# How to read a running sum

A plot of a running sum answers two questions: how large is the total effect, and where does it build up? The example is a computer model of a thin-film transistor with round input values, not a measured device. Some of its electron traps form a Gaussian in energy. Panel (a) changes one property of that Gaussian at a time. Panel (b) adds up the resulting current change in one small box beside the oxide, starting with the shallowest traps. Each extra trapped electron there is taken to change the current by −25.6 pA, a first-order estimate.

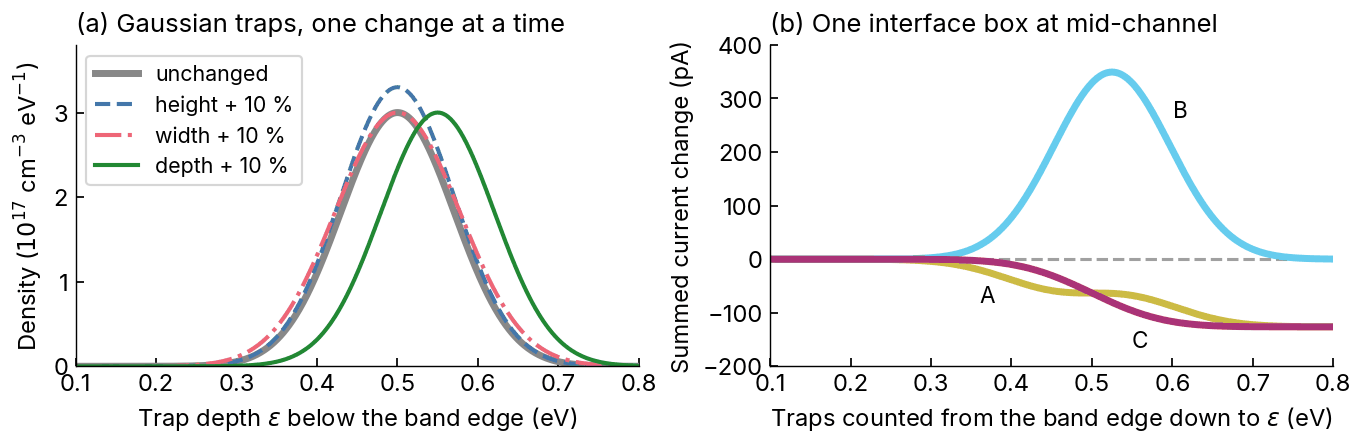

**1. Read the right-hand end first.** Only there have all the traps been counted. Curves A and C finish together; B finishes at zero. Read the common level of A and C and divide it by −25.6 pA. You should get about five electrons.

Check this against panel (a). A Gaussian's area is height × width × $\sqrt{\pi}$, so 10% more of either adds 10% to the area. With a box volume of $9.30\times10^{-16}$ cm³, the number of added traps is

$$0.1\times(3\times10^{17})(0.1)\sqrt{\pi}\times 9.30\times10^{-16}\approx 4.9 .$$

Five traps, five electrons: practically every added trap is full.

**2. Use the slope to identify the curves.** A running sum is flat where nothing is being added. Near 0.5 eV, A levels off while C is at its steepest. In panel (a), the salmon curve touches the grey one at that depth, while the blue dashed curve stands furthest above it. So A is the width change and C the height change.

**3. Treat a hump as a transfer.** B, the depth change, turns around where the green and grey curves cross in panel (a). Up to that depth, traps have been removed; beyond it, they are put back. Divide the height of the hump by 25.6 pA: about 14 electrons have moved to deeper traps. Their number hardly changes, and in this box an electron has the same effect on the current whatever the depth of its trap. The hump is nearly three times as high as the final change in C is deep, yet its net effect is negligible.

**4. Ask how far the result reaches.** In this box, traps are half full at a depth of 0.07 eV and more than 99% full beyond 0.2 eV. Both the grey and green peaks lie safely in the full range. If the Gaussian sat near 0.07 eV, moving it deeper would fill more traps, and B would end below zero.

**5. Compare with the whole device.** The transistor carries 2.36 µA, so the final change in C is only about 0.005% of the current. That is one box. Raising the Gaussian by 10% throughout the film lowers the current by about 6%, again to first order.